# Ni 2p in Ni–Cu: shift and disorder broadening

## The problem

**Lecturer:** A random face-centred cubic alloy Ni$_c$Cu$_{1-c}$ has nickel concentration $c$ = 0.4. Find how the Ni 2p$_{3/2}$ line differs from that of pure nickel. The data are:

| Quantity | Value | Status |
|---|---|---|
| Nearest neighbours, $z$ | 12 | fcc geometry |
| Heat of solution $h$, Ni in Cu and Cu in Ni | 0.12 eV per atom | assumed model parameter |
| Standard deviation $s_0$ of the line from one kind of site | 0.1 eV | assumed, Gaussian line |
| Work function, polycrystalline Ni | 5.02 eV | compiled value, Tran 2019 |
| Work function, Cu(100) | 4.73 eV | compiled value, Patra 2017 |

(a) What is the shift for dilute Ni in Cu, with binding energies measured from the Fermi level?

(b) What does it become if each binding energy is measured from the vacuum level just outside the sample?

(c) What are the mean shift and the standard deviation of the shifts in the alloy?

(d) What is the standard deviation of the whole alloy line?

A positive heat of solution means that dissolving costs energy. A positive shift means a higher binding energy than in pure nickel.

**Student:** A heat of solution describes atoms changing places. Photoemission removes an electron and moves no atom. Why should one give the other?

## From binding energy to heats of solution

**Lecturer:** Because both are differences of total energy. Let atom A sit in host B. Remove a core electron and put it at the Fermi level. The crystal stays neutral, and I assume that the valence electrons reach their lowest state around the core hole. With A* for the core-ionized atom,

$$
\mathrm{BE}(A\text{ in }B)=E[A^*\text{ in }B]-E[A\text{ in }B].
$$

**Student:** There is no table of heats of solution for A*.

**Lecturer:** So we use the equivalent-core approximation. To the valence electrons, a nucleus of charge $Z$ with one core electron missing looks like a nucleus of charge $Z+1$ with a full core. We therefore set

$$
E[A^*\text{ in }Y]=E[(A+1)\text{ in }Y]+K,
$$

where $K$ is the same for every environment $Y$ of the atom. The atoms stay on a rigid lattice.

Now define $E_{\rm sol}(X\text{ in }B)$. Take one atom X from pure metal X, put it on a site of B, and return the displaced B atom to pure B. If $\mu_X$ is the energy per atom of pure X and $E[B]$ that of the perfect host crystal, then

$$
E[X\text{ in }B]=E[B]+\mu_X-\mu_B+E_{\rm sol}(X\text{ in }B).
$$

Use this for X = A+1 and for X = A, and subtract:

$$
\mathrm{BE}(A\text{ in }B)=K+\mu_{A+1}-\mu_A+E_{\rm sol}(A{+}1\text{ in }B)-E_{\rm sol}(A\text{ in }B).
$$

For pure A, replace B by A. Since $E_{\rm sol}(A\text{ in }A)=0$,

$$
\mathrm{BE}(A\text{ in }A)=K+\mu_{A+1}-\mu_A+E_{\rm sol}(A{+}1\text{ in }A).
$$

The difference is

$$
\Delta\mathrm{BE}=E_{\rm sol}(A{+}1\text{ in }B)-E_{\rm sol}(A\text{ in }B)-E_{\rm sol}(A{+}1\text{ in }A).
$$

**Student:** That needs three heats, and you gave me one number.

**Lecturer:** Look at the periodic table. The element after nickel is copper, so A+1 and B are the same element. The first term is copper dissolved in copper, which is zero:

$$
\Delta\mathrm{BE}=-E_{\rm sol}(\text{Ni in Cu})-E_{\rm sol}(\text{Cu in Ni})=-2h.
$$

**(a)** The shift is −2 × 0.12 eV = −0.240 eV. Dilute nickel in this model has a lower binding energy than pure nickel.

**Student:** I would have said that a positive heat makes the nickel atom unhappy in copper, so its energy is higher. How does that lower a binding energy?

**Lecturer:** By raising the initial state. In copper, the nickel atom starts higher by $h$, and its final state behaves as copper in copper, at no cost. In nickel, the atom starts at no cost, and its final state behaves as copper in nickel, which costs $h$. The step is shorter by $h$ at the bottom in copper and longer by $h$ at the top in nickel. Together that is $-2h$.

## The reference level

**Student:** The two metals have different work functions. Why did they not enter?

**Lecturer:** Because the electron was put at the Fermi level of its own sample. To bring it to the vacuum level just outside, add the work function $\phi$ of that sample:

$$
\Delta\mathrm{BE}_{\rm vac}=\Delta\mathrm{BE}+\phi_{\rm Cu}-\phi_{\rm Ni}.
$$

Here I take the dilute sample to have a (100) face with the work function of pure copper, and the nickel reference to be polycrystalline.

**(b)** The vacuum-referenced shift is −0.240 eV + 4.73 eV − 5.02 eV = −0.530 eV. The extra −0.290 eV is the difference of the two work functions, so the reference level must be stated with the shift. From here on we use the Fermi level.

## One site in the alloy

**Student:** At $c$ = 0.4 the nickel is not dilute. May I just scale the answer by the copper content?

**Lecturer:** For the mean, yes, but let us derive it. Give each nearest-neighbour pair an energy: $\varepsilon_{NN}$ for Ni–Ni, $\varepsilon_{CC}$ for Cu–Cu and $\varepsilon_{NC}$ for Ni–Cu. Putting one nickel atom into copper changes $z$ bonds from $\varepsilon_{CC}$ to $\varepsilon_{NC}$. The exchange with the pure metals adds $z\varepsilon_{CC}/2-z\varepsilon_{NN}/2$. Hence

$$
h=zw,\qquad w=\varepsilon_{NC}-\tfrac12(\varepsilon_{NN}+\varepsilon_{CC}).
$$

**Student:** And copper in nickel?

**Lecturer:** Exchange the labels N and C. The expression for $w$ stays the same, so this pair model requires the two heats to be equal. That is why the table has one value for both.

Now take a nickel atom with $n$ copper neighbours and $z-n$ nickel neighbours. Core ionization turns it into an equivalent copper atom. Apart from a constant, its binding energy is

$$
b_n=n(\varepsilon_{CC}-\varepsilon_{NC})+(z-n)(\varepsilon_{NC}-\varepsilon_{NN}).
$$

Relative to pure nickel, where $n=0$,

$$
b_n-b_0=n(\varepsilon_{CC}+\varepsilon_{NN}-2\varepsilon_{NC})=nd,\qquad d=-2w=-\frac{2h}{z}.
$$

Each copper neighbour contributes $d$ = −2 × 0.12 eV / 12 = −0.0200 eV. With all 12 neighbours copper, we recover the dilute result.

## Averaging over the random alloy

**Student:** Then the shifts run from zero to −0.240 eV. Is that range the broadening?

**Lecturer:** The range ignores how often each environment occurs. In a random alloy, each neighbour is copper with probability $1-c$, independently of the others. Let $q_i=1$ if neighbour $i$ is copper and $q_i=0$ if it is nickel. Then $q_i^2=q_i$, so

$$
\langle q_i\rangle=1-c,\qquad \operatorname{Var}(q_i)=(1-c)-(1-c)^2=c(1-c).
$$

The number of copper neighbours is $n=\sum_i q_i$. Means add, and for independent neighbours variances add too. If every nickel atom contributes the same intensity and has its full set of neighbours,

$$
\langle\Delta\rangle=z(1-c)\,d,\qquad \sigma^2=z\,c(1-c)\,d^2 .
$$

**(c)** The mean shift is 12 × 0.60 × (−0.0200 eV) = −0.144 eV.

The variance is 12 × 0.4 × 0.60 × (−0.0200 eV)² = 0.00115 eV², so the standard deviation is $\sigma$ = 0.0339 eV.

As for the ends of your range, a nickel atom has 12 copper neighbours with probability $(1-c)^z$ = 0.00218, and none with probability $c^z$ = 1.68 × 10⁻⁵.

**Student:** I am not convinced about the mean. You counted bonds around one atom. Can I get it without looking at any single site?

**Lecturer:** Yes, from the mixing energy. A random alloy has $z/2$ bonds per atom, and a fraction $2c(1-c)$ of them are Ni–Cu. Its average energy per atom is therefore

$$
e(c)=c\,\mu_{\rm Ni}+(1-c)\,\mu_{\rm Cu}+h\,c(1-c).
$$

Turn one randomly chosen nickel atom into copper. The alloy is still random, with one nickel atom fewer. For a large crystal the average energy change is

$$
-\frac{de}{dc}=\mu_{\rm Cu}-\mu_{\rm Ni}-h(1-2c).
$$

**Student:** For pure nickel, $c=1$, the last term is $+h$. So I subtract:

$$
\langle\Delta\rangle=-h(1-2c)-h=-2h(1-c).
$$

That is $z(1-c)d$ again.

**Lecturer:** And it gives −2 × 0.12 eV × 0.60 = −0.144 eV, as before. The mixing energy fixes the mean. For the variance we needed the distribution of neighbours.

The mean shift rises in a straight line to zero at pure nickel, while the spread around it vanishes at both ends of the composition range and is widest at equal amounts of nickel and copper. The curves are $\langle\Delta\rangle$ and $\langle\Delta\rangle\pm\sigma$ against $c$, with $h$ = 0.12 eV and $z$ = 12 held fixed, and the vertical line marks our alloy.

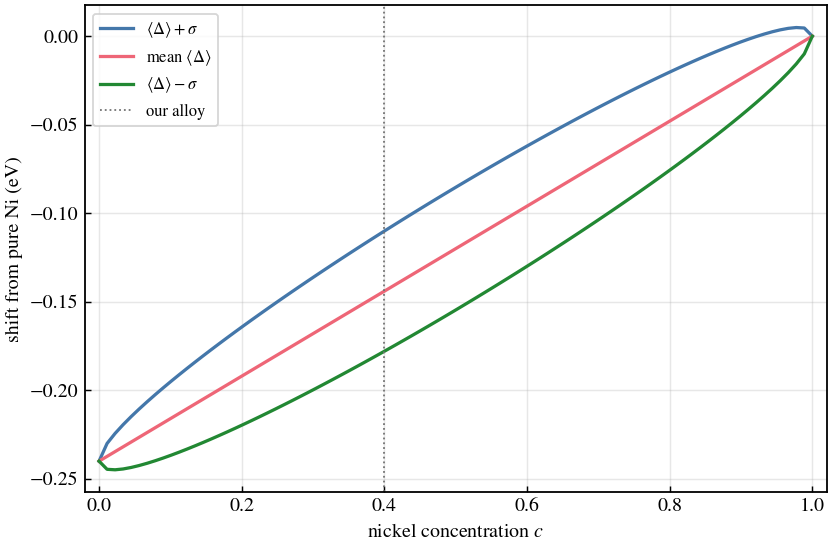

## The whole line

**Student:** For (d), I add the widths: 0.1 eV plus 0.0339 eV makes 0.134 eV.

**Lecturer:** Standard deviations do not add that way here. A recorded energy is the sum of a site shift $nd$ and a deviation $u$ from the centre of that site's line. I take $u$ to have the same Gaussian distribution for every $n$, so the two parts are independent and their variances add:

$$
s^2=s_0^2+\sigma^2=s_0^2+z\,c(1-c)\,d^2 .
$$

**(d)** This gives $s^2$ = (0.1 eV)² + (0.0339 eV)² = 0.0112 eV², hence $s$ = 0.106 eV. The alloy line is wider than the pure nickel line by a factor of 1.06.

**Student:** All of this rests on an assumed $h$. If I change it, does anything survive?

**Lecturer:** Divide the disorder width by the size of the mean shift. The factor $|d|$ cancels:

$$
\frac{\sigma}{|\langle\Delta\rangle|}=\sqrt{\frac{c}{z(1-c)}} .
$$

For our composition the ratio is 0.236, whatever nonzero value $h$ has. It still rests on random occupation and on a shift proportional to the number of copper neighbours.

**Student:** So a measured mean shift would predict the disorder width, without a heat of solution.

**Lecturer:** Under those two premises, yes. To extract that width from the spectrum, subtract variances: $\sigma^2=s^2-s_0^2$.

## Results for the model alloy

| Part | Quantity | Value |
|---|---|---|
| (a) | Dilute shift, Fermi reference | −0.240 eV |
| (b) | Dilute shift, vacuum reference | −0.530 eV |
| (c) | Mean alloy shift | −0.144 eV |
| (c) | Standard deviation from disorder | 0.0339 eV |
| (d) | Standard deviation of the whole line | 0.106 eV |